# By-product build-up under bleed and feed: solution key

## Question

A nickel–iron bath for plating magnetic cores contains saccharin. Reduction of saccharin at the cathode releases a by-product P into the bath. Bath liquid is bled off steadily, and fresh feed replaces it.

**(a)** Derive the concentration $C(t)$ of P in a bath that starts fresh, using a balance on the whole bath.

**(b)** Derive the same law a second time by following single molecules of P, without a differential equation for $C$.

**(c)** State what each route assumes, and identify the premises that make the plateau independent of bath volume.

**(d)** Apply the law to a model bath. Find the plateau, the time at which a set limit is crossed, and the bleed that respects the limit.

## Conventions and result

| Symbol | Meaning | SI unit |
|---|---|---|
| $V$ | volume of bath liquid, constant | m³ |
| $B$ | volume of bath liquid removed per unit time, constant | m³/s |
| $G$ | amount of P released into the whole bath per unit time, constant | mol/s |
| $C(t)$ | amount of P in the bath divided by $V$ | mol/m³ |

The rate $G$ refers to the whole bath, not to unit volume. The bleed $B$ includes every stream that carries bath liquid away, drag-out on the plated parts among them. The feed holds $V$ constant and contains no P. The bath is well mixed, P leaves through the bleed alone, and $C(0)=0$.

The result to be derived is

$$C(t)=\frac{G}{B}\left[1-e^{-Bt/V}\right].$$

Its plateau $G/B$ does not contain $V$. The volume sets the time constant $\tau=V/B$.

## (a) First derivation: balance on the whole bath

**Step 1: the balance.** Consider the interval from $t$ to $t+\delta$. The amount of P in the bath is $VC$. Generation adds $G\delta$. Since the bath is well mixed, the liquid leaving at time $t'$ has the concentration $C(t')$, so the bleed removes $B\int_t^{t+\delta}C(t')\,dt'$. The feed adds nothing. Hence

$$V\left[C(t+\delta)-C(t)\right]=G\delta-B\int_t^{t+\delta}C(t')\,dt'.$$

Divide by $\delta$ and let $\delta\to0$. For continuous $C$ the mean of $C$ over the interval tends to $C(t)$, which gives

$$V\frac{dC}{dt}=G-BC.$$

**Step 2: the integrating factor.** Divide by $V$, move the bleed term to the left and multiply by $e^{Bt/V}$:

$$e^{Bt/V}\frac{dC}{dt}+\frac{B}{V}e^{Bt/V}C=\frac{G}{V}e^{Bt/V}.$$

By the product rule the left side is a single derivative:

$$\frac{d}{dt}\left[C\,e^{Bt/V}\right]=\frac{G}{V}e^{Bt/V}.$$

**Step 3: integration.** Integrate from $0$ to $t$ and use $C(0)=0$:

$$C(t)\,e^{Bt/V}=\frac{G}{V}\int_0^t e^{Bs/V}\,ds=\frac{G}{V}\,\frac{V}{B}\left[e^{Bt/V}-1\right].$$

The volume cancels in the prefactor. Multiplication by $e^{-Bt/V}$ gives

$$C(t)=\frac{G}{B}\left[1-e^{-Bt/V}\right].$$

**Step 4: the two ends of the curve.** Differentiation gives

$$\frac{dC}{dt}=\frac{G}{V}e^{-Bt/V}>0,$$

so the concentration rises throughout. The initial slope is $G/V$, which depends on the volume and not on the bleed. As $t\to\infty$ the exponential vanishes and $C\to G/B$, which depends on the bleed and not on the volume.

**Step 5: a check by bookkeeping.** The amount removed up to time $t$ is

$$B\int_0^t C(s)\,ds=Gt-\frac{GV}{B}\left[1-e^{-Bt/V}\right]=Gt-VC(t).$$

The amount held plus the amount removed therefore equals the amount made, $Gt$.

## (b) Second derivation: survival of single molecules

**Step 1: the survival probability.** Let the age $a$ of a molecule of P be the time since its release. Let $S(a)$ be the probability that it is still in the bath at age $a$. Then $S(0)=1$.

In a well-mixed bath, a molecule that is still present is equally likely to be in any of several equal parts of the volume, whatever its age. With a steady bleed, its chance of surviving a further time $b$ is thus the same as that of a newly released molecule:

$$S(a+b)=S(a)\,S(b).$$

**Step 2: a short interval.** In a short time $h$ a volume $Bh$ leaves the bath. The probability that a given molecule leaves with it is $Bh/V$, up to terms that vanish faster than $h$. Hence

$$S(h)=1-\frac{Bh}{V}+o(h).$$

**Step 3: a finite age.** Split the age $a$ into $n$ equal intervals and apply the product rule of Step 1 repeatedly:

$$S(a)=\left[S\!\left(\frac{a}{n}\right)\right]^n=\left[1-\frac{Ba}{nV}+o\!\left(\frac1n\right)\right]^n.$$

The left side does not depend on $n$, so the right side may be evaluated in the limit $n\to\infty$. Its logarithm is $n\ln[1-Ba/(nV)+o(1/n)]$, which tends to $-Ba/V$. Therefore

$$S(a)=e^{-Ba/V}.$$

**Step 4: sum over ages.** At time $t$, the molecules with ages between $a$ and $a+da$ are the survivors of an amount $G\,da$ released at time $t-a$. Their expected amount is $G\,S(a)\,da$. The bath was fresh at time zero, so no molecule is older than $t$. The expected amount of P present is

$$N(t)=\int_0^t G\,e^{-Ba/V}\,da=\frac{GV}{B}\left[1-e^{-Bt/V}\right].$$

Division by $V$ gives

$$C(t)=\frac{N(t)}{V}=\frac{G}{B}\left[1-e^{-Bt/V}\right],$$

in agreement with part (a).

**Step 5: why the volume cancels.** The mean time a molecule spends in the bath is

$$\int_0^\infty S(a)\,da=\frac{V}{B}.$$

At the plateau the bath holds the release rate times this mean stay, $GV/B$. At fixed $G$ and $B$, doubling the volume doubles the mean stay and so doubles the amount held. That amount is spread over twice the volume, and the concentration stays at $G/B$.

## (c) What each route assumes

**Premises shared by both routes.** Both use constant $V$, $B$ and $G$, a fresh bath at $t=0$, a feed free of P, good mixing, and the bleed as the sole exit for P.

**The balance.** Route (a) uses mixing in one place: the outgoing liquid has the mean concentration of the bath. It treats $C$ as a continuous function of time and needs no statement about the history of a molecule. The integrating factor also handles a bleed that varies in time. If $B$ becomes $B(t)$, the factor becomes $\exp[\frac1V\int_0^tB(t')\,dt']$, and the same steps give

$$C(t)=\frac{G}{V}\int_0^t\exp\left[-\frac1V\int_s^tB(t')\,dt'\right]ds.$$

**The survival argument.** Route (b) uses mixing as a statement about single molecules: the chance of leaving does not depend on age. It also needs a steady bleed, because otherwise survival depends on the time of release as well as on age, and $S(a+b)=S(a)S(b)$ no longer follows. Its $C$ is an expected amount divided by volume. Expected values add whether or not the molecules leave independently of each other, so independence is not required.

**The premises behind a plateau without $V$.** For a bleed $B$ that is set independently of $V$, the plateau is free of $V$ under two further premises, as changing each in turn shows.

1. *Generation tied to the electrodes, not to the volume.* Suppose instead that P formed throughout the liquid at a constant rate $g$ per unit volume. Then $G=gV$, and the plateau would be $gV/B$, proportional to the volume.

2. *No loss inside the liquid.* Suppose P also decomposed with a first-order rate constant $k$. The balance would be $V\,dC/dt=G-(B+kV)C$. This is the earlier equation with $B$ replaced by $B+kV$, so the plateau would be

$$C_\infty=\frac{G}{B+kV}.$$

The survival route gives the same value. Survival becomes $e^{-(B/V+k)a}$, the mean stay becomes $1/(B/V+k)$, and $G$ times this stay, divided by $V$, is $G/(B+kV)$. For $k>0$ a larger bath then has a lower plateau.

## (d) Application to a model bath

**Data.** The bath volume is $V=$ 0.1 m³, and 0.005 m³ of bath liquid is bled per day. The cathodic current, averaged over the day and taken as a positive magnitude, is $I=$ 20 A. The set limit for P is $C_{\max}=$ 1 mol/m³.

Two parameters of the model are assumed: a share $\varphi=$ 0.001 of the current forms P, and each molecule of P takes $z=$ 2 electrons. The numbers below are therefore results of the model.

**Generation rate.** Faraday's law gives

$$G=\frac{\varphi I}{zF},$$

where $F$ is the Faraday constant. The value is 1.04 × 10⁻⁷ mol/s, or 0.00895 mol per day. At fixed current, $\varphi$ and $z$, this rate does not depend on $V$, as premise 1 in part (c) requires.

**Plateau and time constant.** The plateau is $G/B=$ 1.79 mol/m³. The time constant is $V/B=$ 20 days.

**Effect of volume.** The table compares the model bath with one of twice the volume at the same current and the same bleed.

| Time (days) | $C$ for volume $V$ (mol/m³) | $C$ for twice the volume (mol/m³) |
|---|---|---|
| 5 | 0.396 | 0.210 |
| 20 | 1.13 | 0.705 |
| 80 | 1.76 | 1.55 |
| $t\to\infty$ | 1.79 | 1.79 |

The larger bath lags behind, and both approach the same plateau.

**Bookkeeping for volume $V$.** After 20 days the cathode has released 0.179 mol of P. The bath holds 0.113 mol, and the bleed has removed 0.0659 mol.

**Time at which the limit is crossed.** The limit lies below the plateau, and $C$ rises throughout, so it is crossed once. Setting $C(t^*)=C_{\max}$ gives

$$e^{-Bt^*/V}=1-\frac{BC_{\max}}{G},\qquad t^*=\frac{V}{B}\ln\frac{1}{1-BC_{\max}/G}.$$

For the model bath $t^*=$ 16.3 days. At twice the volume the logarithm is unchanged and the prefactor doubles, so the crossing comes after 32.7 days. The larger volume postpones the crossing but does not prevent it.

The concentration $C$ of P is plotted against time for the model bath and for one of twice the volume, with the release rate held at 0.00895 mol per day and the bleed at 0.005 m³ per day. The curve for the larger bath rises more slowly and crosses the limit $C_{\max}$ later, but both curves level off towards the same plateau $G/B$.

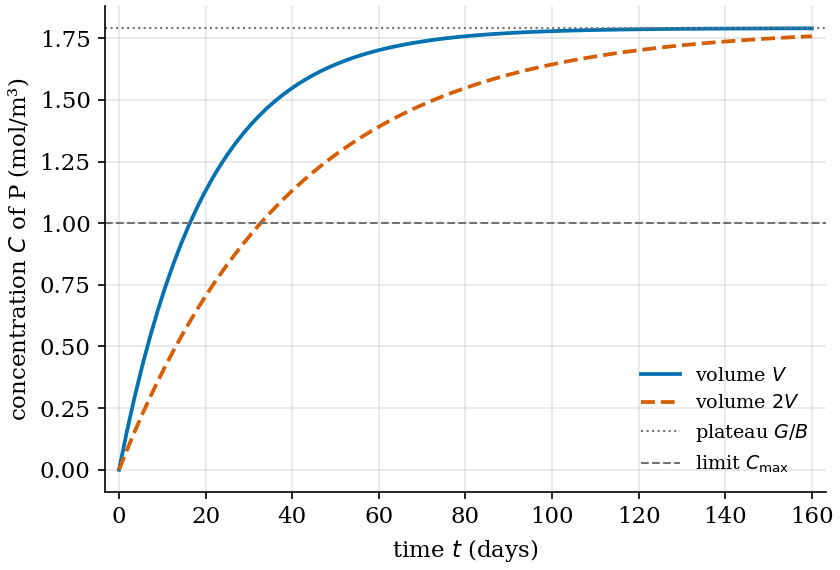

**Bleed that respects the limit.** For every finite time $C(t)<G/B$, and $C$ comes arbitrarily close to $G/B$. The concentration therefore stays below $C_{\max}$ at all finite times exactly when $G/B\le C_{\max}$, that is, when

$$B\ge B_{\min}=\frac{G}{C_{\max}}.$$

For the model bath this minimum is 0.00895 m³ per day, which is 1.79 times the present bleed. The volume does not enter, so the same minimum holds for the bath of twice the volume.